# The ionic product of heavy water: dependence on temperature and pressure

## Conventions

**The reaction.** Heavy water ionises as

$$2\,\mathrm{D_2O}\rightleftharpoons\mathrm{D_3O^+}+\mathrm{OD^-}.$$

The indices $w$, $+$ and $-$ mark the three species, with stoichiometric numbers $\nu_w=-2$ and $\nu_+=\nu_-=1$. The prefix $\Delta$ denotes a change per mole of ion pairs formed. $T$ is the temperature, $P$ the pressure and $R=N_Ak_B$ the gas constant.

**The standard state.** The ions are measured by their molalities $m_i$, amounts per mass of solvent. Their activities are $a_i=\gamma_im_i/m^\circ$, with $m^\circ=1$ mol/kg and $\gamma_i\to1$ at infinite dilution. The solvent is referred to the pure un-ionised liquid, so that $a_w\to1$ in the same limit. Both standard states are taken at the temperature and the pressure of the sample. The ionic product $K_w$ is the equilibrium value of the quotient $Q$, and pD is the counterpart of pH:

$$Q=\frac{a_+a_-}{a_w^2},\qquad \mathrm pK_w=-\log_{10}K_w,\qquad \mathrm{pD}=-\log_{10}a_+ .\tag{1}$$

**The claim.** With $\Delta H$ and $\Delta V$ the reaction enthalpy and reaction volume at infinite dilution,

$$\left(\frac{\partial\ln K_w}{\partial T}\right)_P=\frac{\Delta H}{RT^2},\qquad\left(\frac{\partial\ln K_w}{\partial P}\right)_T=-\frac{\Delta V}{RT}.\tag{2}$$

Both $\Delta H$ and $\Delta V$ may depend on $T$ and $P$.

## Route 1: chemical potentials

**Where the equilibrium condition comes from.** Let $\xi$ be the amount of ion pairs in a closed sample of pure heavy water. Suppose that the Gibbs energy $G(T,P,\xi)$ is defined also when $\xi$ is held away from equilibrium, and has continuous second derivatives for $\xi>0$. A subscript $\xi$ denotes the derivative with respect to $\xi$ at fixed $T$ and $P$. With entropy $S$, volume $V$ and chemical potentials $\mu_i$,

$$dG=-S\,dT+V\,dP+G_\xi\,d\xi,\qquad G_\xi=\sum_i\nu_i\mu_i .\tag{3}$$

The reaction creates no net charge, so the electric potential of the liquid cancels from this sum. Inserting $\mu_i=\mu_i^\circ(T,P)+RT\ln a_i$ gives

$$G_\xi=\Delta G^\circ+RT\ln Q,\qquad\Delta G^\circ=\sum_i\nu_i\mu_i^\circ .\tag{4}$$

At fixed $T$ and $P$ the second law puts equilibrium at the minimum of $G$, where $G_\xi=0$. Hence

$$\ln K_w=-\frac{\Delta G^\circ(T,P)}{RT}.\tag{5}$$

It is $G_\xi$ that vanishes at equilibrium. The standard value $\Delta G^\circ$ contains no composition, and by (5) neither does $K_w$.

**Why one divides by $T$ before differentiating.** Equality of the mixed derivatives in (3) gives $\partial G_\xi/\partial T=-S_\xi$ and $\partial G_\xi/\partial P=V_\xi$, both at fixed $\xi$. The enthalpy $H=G+TS$ obeys $H_\xi=G_\xi+TS_\xi$. Therefore

$$\frac{\partial}{\partial T}\frac{G_\xi}{T}=-\frac{TS_\xi+G_\xi}{T^2}=-\frac{H_\xi}{T^2},\qquad\frac{\partial G_\xi}{\partial P}=V_\xi .\tag{6}$$

$G_\xi$ and $TS_\xi$ contain the terms $RT\ln Q$ and $-RT\ln Q$, which diverge as $\xi\to0$. The division by $T$ selects the combination in which they cancel.

**Why the values at infinite dilution appear.** Substituting (4) into (6) gives

$$\frac{\partial}{\partial T}\frac{\Delta G^\circ}{T}=-\frac{H_\xi}{T^2}-R\frac{\partial\ln Q}{\partial T},\qquad\frac{\partial\Delta G^\circ}{\partial P}=V_\xi-RT\frac{\partial\ln Q}{\partial P}.$$

The left sides do not depend on $\xi$, so the right sides may be evaluated in the limit $\xi\to0$. At fixed $\xi$, heating or compressing the sample changes no molality. The derivatives of $\ln Q$ are thus those of $\ln(\gamma_+\gamma_-/a_w^2)$. This function tends to zero with $\xi$, and we assume that its derivatives with respect to $T$ and $P$ do so too. The limits of $H_\xi$ and $V_\xi$ are by definition $\Delta H$ and $\Delta V$, so

$$\frac{\partial}{\partial T}\frac{\Delta G^\circ}{T}=-\frac{\Delta H}{T^2},\qquad\frac{\partial\Delta G^\circ}{\partial P}=\Delta V .\tag{7}$$

Differentiating (5) and using (7) gives both parts of (2).

**Why the composition could be frozen although it shifts.** Equation (7) concerns a function of $T$ and $P$ alone, and the frozen sample served to evaluate it. The shift follows afterwards from keeping $G_\xi=0$. In the ideal dilute liquid $m_+=m_-=m$ and $Q=(m/m^\circ)^2$, so

$$d\ln m=\tfrac12\,d\ln K_w=\frac{\Delta H}{2RT^2}\,dT-\frac{\Delta V}{2RT}\,dP .$$

## Route 2: counting the states of the liquid

**What is summed.** This route uses neither chemical potentials nor a minimum principle. Take a closed sample containing the nuclei and electrons of $N$ molecules. Suppose that its states can be sorted into classes by the number $n$ of ion pairs. State $j$ of class $n$ has an energy $E_{nj}(V)$ that contains neither $T$ nor $P$. Write $\mathcal H=E_{nj}(V)+PV$. In the isothermal–isobaric ensemble the weight and the probability of class $n$ are

$$Y_n=\int_0^\infty\frac{dV}{v_0}\sum_je^{-\mathcal H/k_BT},\qquad p_n=\frac{Y_n}{\sum_lY_l}.\tag{8}$$

The constant volume $v_0$ cancels from every ratio. Brackets $\langle\cdot\rangle_n$ denote an average within class $n$, and plain brackets an average over all classes. The states are those of the whole liquid, so the rearrangement of the solvent around the ions is included.

**Where the factorials come from.** Treat the oxygen nuclei as labelled; the factor $1/N!$ that removes the labels is common to all classes. There are $N!/[n!\,n!\,(N-2n)!]$ ways to choose which of them belong to cations, to anions and to neutral molecules.

Now assume that the ions are independent. This means that turning two specified neutral molecules into a cation and an anion multiplies the weight by a factor $y(T,P)$ that depends neither on $N$ nor on the ions already present. Then

$$Y_n=Y_0\,\frac{N!}{(n!)^2\,(N-2n)!}\;y^n .\tag{9}$$

**Mass action from a recurrence.** The ratio of neighbouring terms in (9) gives

$$(n+1)^2p_{n+1}=y\,(N-2n)(N-2n-1)\,p_n .$$

Sum over $n$. The left side gives $\langle n^2\rangle$, because the missing term with no ions contributes zero to that average. The right side vanishes for the highest class, so no boundary term remains:

$$\langle n^2\rangle=y\,\big\langle(N-2n)(N-2n-1)\big\rangle .\tag{10}$$

The right side is at most $yN^2$, so the root-mean-square value of $n/N$ is at most $\sqrt y$. For $y\ll1$ and $N\gg1$ the right side is therefore $yN^2$ to leading order. To the same order each ion has molality $n/(NM_w)$, where $M_w$ is the molar mass of the solvent. With $\gamma_\pm=a_w=1$ the ionic product is

$$K_w=\frac{\langle m_+m_-\rangle}{(m^\circ)^2}=\frac{y}{(M_wm^\circ)^2}.\tag{11}$$

**Why it is a product.** Let a fully dissociated acid supply $r\ll N$ extra cations, with anions that take no part in the reaction. The numbers of the three species become $n_+=n+r$, $n_-=n$ and $n_w=N-2n-r$, and the weights are proportional to $y^n/(n_+!\,n_-!\,n_w!)$. The same summation gives $\langle n_+n_-\rangle=y\langle n_w(n_w-1)\rangle$. Equation (11) thus survives when the two molalities differ.

**What the derivatives measure.** In (8), $T$ and $P$ occur in the exponent and nowhere else. Differentiating under the sum and the integral gives

$$\frac{\partial\ln Y_n}{\partial T}=\frac{\langle\mathcal H\rangle_n}{k_BT^2},\qquad\frac{\partial\ln Y_n}{\partial P}=-\frac{\langle V\rangle_n}{k_BT}.\tag{12}$$

By (9), $y=Y_1/[N(N-1)Y_0]$. Since $N$, $M_w$ and $m^\circ$ are constants, $\ln K_w$ differs from $\ln Y_1-\ln Y_0$ by a constant. Subtracting (12) for $n=0$ from (12) for $n=1$ gives (2), with

$$\Delta H=N_A\big(\langle\mathcal H\rangle_1-\langle\mathcal H\rangle_0\big),\qquad\Delta V=N_A\big(\langle V\rangle_1-\langle V\rangle_0\big).\tag{13}$$

Applying (12) to (9) for general $n$ shows that each further pair adds the same enthalpy and volume as the first. The quantities (13) are therefore the changes per mole of pairs at infinite dilution, as in Route 1. Because $V$ is the volume of the whole sample, $\Delta V$ is negative if the liquid contracts when a pair forms.

**What the heat capacity of reaction is.** A further derivative of (8) gives $\partial\langle\mathcal H\rangle_n/\partial T=\sigma_n^2/(k_BT^2)$, where $\sigma_n^2$ is the variance of $\mathcal H$ within class $n$. Hence

$$\Delta C_p\equiv\left(\frac{\partial\Delta H}{\partial T}\right)_P=\frac{N_A(\sigma_1^2-\sigma_0^2)}{k_BT^2}.$$

This is a difference of two variances and can have either sign. A negative $\Delta C_p$ means that an ion pair narrows the enthalpy distribution of the liquid.

**The mean square is not the squared mean.** Return to the pure liquid and let $N\to\infty$ at fixed $x=yN^2$. The weights (9) become proportional to $x^n/(n!)^2$. Their sum is $I_0(2\sqrt x)$, where $I_k$ denotes a modified Bessel function. Applying $x\,d/dx$ to the logarithm of the sum gives the mean, while (10) gives the mean square:

$$\langle n\rangle=\sqrt x\;\frac{I_1(2\sqrt x)}{I_0(2\sqrt x)},\qquad\langle n^2\rangle=x .\tag{14}$$

For $x\gg1$ the Bessel ratio tends to 1, and the mean molality is $m^\circ\sqrt{K_w}$. For $x\ll1$ one finds $\langle n\rangle\approx x$, so the mean molality is proportional to $K_w$ itself. Taking the square root of the ionic product thus requires a sample that holds many pairs.

**Where the isotope enters.** Suppose that the nuclei move classically, that the potential energy does not depend on their masses, and that the classes are defined by nuclear positions. Every class contains the same nuclei, so the momentum integrals cancel from $Y_1/Y_0$, and $y$ is the same for light and heavy water. With molecular masses of 18.02 amu and 20.03 amu, (11) then leaves

$$\mathrm pK_w(\mathrm{D_2O})-\mathrm pK_w(\mathrm{H_2O})=2\log_{10}\frac{M_w(\mathrm{D_2O})}{M_w(\mathrm{H_2O})},$$

which is 0.092. This part of the isotope effect comes from the molality scale. Any further part requires that one of the three suppositions be given up.

## Consequences of either route

**Neutral pD is half of $\mathrm pK_w$.** In a macroscopic sample of the pure liquid, charge balance gives $m_+=m_-$ and hence $a_+/a_-=\gamma_+/\gamma_-$. Multiplying this by $a_+a_-=K_wa_w^2$ and taking logarithms gives

$$\mathrm{pD}=\tfrac12\,\mathrm pK_w-\log_{10}a_w-\tfrac12\log_{10}\frac{\gamma_+}{\gamma_-}.\tag{15}$$

For $a_w=1$ and $\gamma_+=\gamma_-$, as in the ideal dilute liquid, the neutral value is $\mathrm pK_w/2$. It moves with $T$ and $P$ at half the rate of $\mathrm pK_w$.

**The two slopes are linked.** The mixed second derivatives of $\ln K_w$ are equal, so (2) requires

$$\left(\frac{\partial\Delta H}{\partial P}\right)_T=\Delta V-T\left(\frac{\partial\Delta V}{\partial T}\right)_P .\tag{16}$$

A constant, nonzero $\Delta V$ therefore makes $\Delta H$ depend on pressure.

**Integrating.** Assume that $\Delta C_p$ and $\Delta V$ are constants, and let the index 0 on $\Delta H$ and $K_w$ mark a reference state $(T_0,P_0)$. The definition of $\Delta C_p$ and (16) give

$$\Delta H=\Delta H_0+\Delta C_p\,(T-T_0)+\Delta V\,(P-P_0).\tag{17}$$

Integrate (2) first from $T_0$ to $T$ at $P_0$, then from $P_0$ to $P$ at $T$:

$$\ln\frac{K_w}{K_{w,0}}=\frac{\Delta H_0}{R}\left(\frac1{T_0}-\frac1T\right)+\frac{\Delta C_p}{R}\left(\ln\frac T{T_0}+\frac{T_0}T-1\right)-\frac{\Delta V\,(P-P_0)}{RT}.\tag{18}$$

The opposite order gives the same result, provided that the last term of (17) is kept.

**Why there is a minimum.** By (2), $\mathrm pK_w$ is stationary along an isobar where $\Delta H=0$. By (17) this happens at

$$T^*=T_0-\frac{\Delta H_0+\Delta V\,(P-P_0)}{\Delta C_p}.\tag{19}$$

The second derivative of $\ln K_w$ with respect to $T$ is $\Delta C_p/(RT^2)-2\Delta H/(RT^3)$, and its second term vanishes at $T^*$. The curvature of $\mathrm pK_w$ there is $-\Delta C_p/(RT^{*2}\ln10)$. For $\Delta C_p<0$ the stationary point is thus a minimum of $\mathrm pK_w$ and of the neutral pD. Ionisation is endothermic below $T^*$ and exothermic above it.

**The minimum belongs to a path.** If the pressure follows a curve $P(T)$ during heating, both parts of (2) contribute:

$$\frac{d\ln K_w}{dT}=\frac{\Delta H-T\,\Delta V\,dP/dT}{RT^2}.\tag{20}$$

The stationary point now has $\Delta H=T\,\Delta V\,dP/dT$. On the line $P=P_0+s(T-T_0)$, inserting (17) puts it at $T_s=T_0-(\Delta H_0-sT_0\Delta V)/\Delta C_p$.

**The slopes belong to a concentration scale.** In the dilute limit the amounts per volume are $c_i=\rho m_i$, with $\rho$ the density of the solvent. The product on that scale is $K_c=K_w(\rho m^\circ/c^\circ)^2$, with $c^\circ=1$ mol/L. Define the expansivity $\alpha=-\partial\ln\rho/\partial T$ and the compressibility $\kappa=\partial\ln\rho/\partial P$. Then

$$\frac{\partial\ln K_c}{\partial T}=\frac{\Delta H-2RT^2\alpha}{RT^2},\qquad\frac{\partial\ln K_c}{\partial P}=-\frac{\Delta V-2RT\kappa}{RT}.\tag{21}$$

The extra terms arise because a volume changes with $T$ and $P$ at fixed composition, whereas a mass does not.

## Numbers for a model of heavy water

**The parameters.** Take $T_0$ = 298.15 K and $P_0$ = 0.1 MPa. The model has the assumed values $\mathrm pK_{w,0}$ = 14.95, $\Delta H_0$ = 60 kJ/mol, $\Delta C_p$ = −240 J/(mol K) and $\Delta V$ = −20 cm³/mol. It is taken to be ideal and dilute and to remain a single liquid phase, without boiling, at every temperature and pressure used. All the results of this section are the model's.

**The local slopes.** At the reference state, (2) gives $\partial\,\mathrm pK_w/\partial T$ = −0.0353 per kelvin and $\partial\,\mathrm pK_w/\partial P$ = −0.00350 per megapascal. Heating and compression both increase the ionisation there. Raising the pressure to $P_1$ = 100 MPa at $T_0$ multiplies $K_w$ by 2.24.

**The whole curve.** Equations (15), (17) and (18) give the following values. The fourth row is at $T^*$ for the pressure $P_0$.

| $T$ (K) | $\Delta H$ at $P_0$ (kJ/mol) | $\mathrm pK_w$ at $P_0$ | neutral pD at $P_0$ | $\mathrm pK_w$ at $P_1$ |
|---|---|---|---|---|
| 298.15 | 60.0 | 14.95 | 7.475 | 14.60 |
| 350 | 47.6 | 13.55 | 6.773 | 13.25 |
| 450 | 23.6 | 12.33 | 6.167 | 12.10 |
| 548 | 0 | 12.07 | 6.036 | 11.88 |
| 600 | -12.4 | 12.12 | 6.061 | 11.95 |

On the isobar $P_1$ the minimum falls to 540 K. On a line of slope $s$ = 0.3 MPa/K through the reference state it rises to 556 K.

$\mathrm pK_w$ from (18) is plotted against $T$ on the isobars $P_0$ = 0.1 MPa and $P_1$ = 100 MPa and along this line, with $\Delta C_p$ and $\Delta V$ held constant. Each curve falls steeply at first and then passes through a shallow minimum, marked for $P_0$ at $T^*$ = 548 K. Compression lowers $\mathrm pK_w$ at every temperature, so along the line, where the pressure keeps rising, $\mathrm pK_w$ is still falling after both isobars have turned upward.

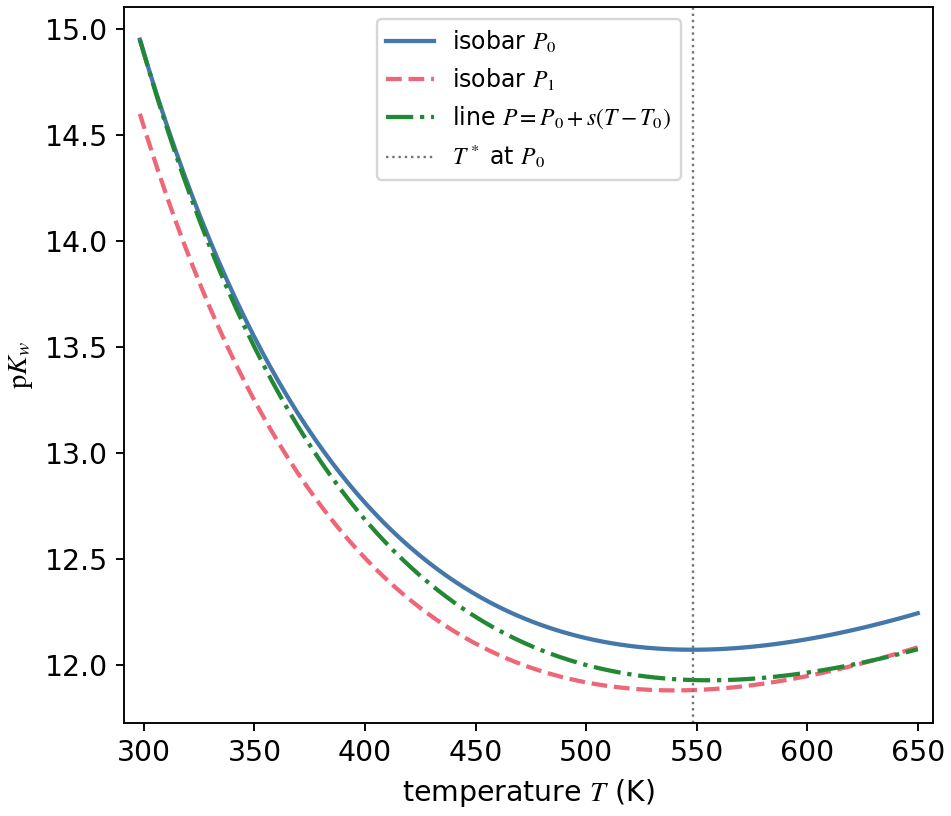

**A rising $\Delta G^\circ$ does not imply a falling $K_w$.** Between $T_0$ and $T^*$ at $P_0$, $\Delta G^\circ$ rises from 85.3 to 126.7 kJ/mol, while $K_w$ also rises. The slope of $\Delta G^\circ$ is $-\Delta S^\circ$, where $\Delta S^\circ=(\Delta H-\Delta G^\circ)/T$, whereas the slope of $\ln K_w$ has the sign of $\Delta H$. Here $\Delta S^\circ$ starts at -85.0 J/(mol K) and changes by $\Delta C_p\ln(T/T_0)$, reaching -231.1 J/(mol K) at $T^*$. There the enthalpy term is absent, and $\mathrm pK_w=-\Delta S^\circ/(R\ln10)$.

**The size of the scale terms.** Assume $\alpha$ = 0.0002 per kelvin and $\kappa$ = 0.0005 per megapascal at the reference state. In (21), $2RT_0^2\alpha$ is then 0.30 kJ/mol and $2RT_0\kappa$ is 2.5 cm³/mol.

**The size of a large sample.** At the reference state, (11) gives $y$ = 4.5 × 10⁻¹⁹, so the premise $y\ll1$ is met. The value $x=1$ is reached at $N$ = 1.5 × 10⁹ molecules. By (14), the mean molality of such a sample is 0.70 times $m^\circ\sqrt{K_w}$.

## What each route assumes

**Route 1.** It assumes a single phase, the second law, and a smooth Gibbs energy for compositions held away from equilibrium. It takes as a premise that the activities approach $m_i/m^\circ$ and 1 at infinite dilution, with corrections whose temperature and pressure derivatives vanish in that limit. It uses no molecular picture. The actual sample need not be ideal, since the activity coefficients are contained in $Q$. The functions $\Delta H$ and $\Delta V$ enter as thermodynamic data.

**Route 2.** It assumes the isothermal–isobaric distribution, states that can be sorted by the number of ion pairs, and oxygen nuclei that can be counted as labelled. The energies must be free of $T$ and $P$, and the sums must converge well enough to be differentiated term by term. The ions must be independent, with $y\ll1$ and $N\gg1$, so this route treats the ideal dilute liquid. In return it derives the law of mass action, expresses $\Delta H$, $\Delta V$ and $\Delta C_p$ as averages, and gives the distribution of the number of pairs.

**Where they meet.** For $1\ll n\ll N$, (9) gives $Y_{n+1}/Y_n=yN^2/n^2$ to leading order. With $m=n/(NM_w)$ and (11), this becomes

$$-RT\ln\frac{Y_{n+1}}{Y_n}=-RT\ln K_w+2RT\ln\frac m{m^\circ}.$$

This is (4) for the ideal dilute liquid. The logarithm that Route 1 takes as a premise follows in Route 2 from the two factors $n!$.

**What is added to both.** The neutral value $\mathrm{pD}=\mathrm pK_w/2$ needs charge balance between the two ions, $\gamma_+=\gamma_-$, $a_w=1$ and a sample with many pairs. The condition $\Delta H=0$ for a stationary point holds at constant pressure on the molality scale, and $\Delta C_p<0$ at that point makes it a minimum. The closed forms (18) and (19) need constant $\Delta C_p$ and $\Delta V$ and a single liquid phase along the path of integration.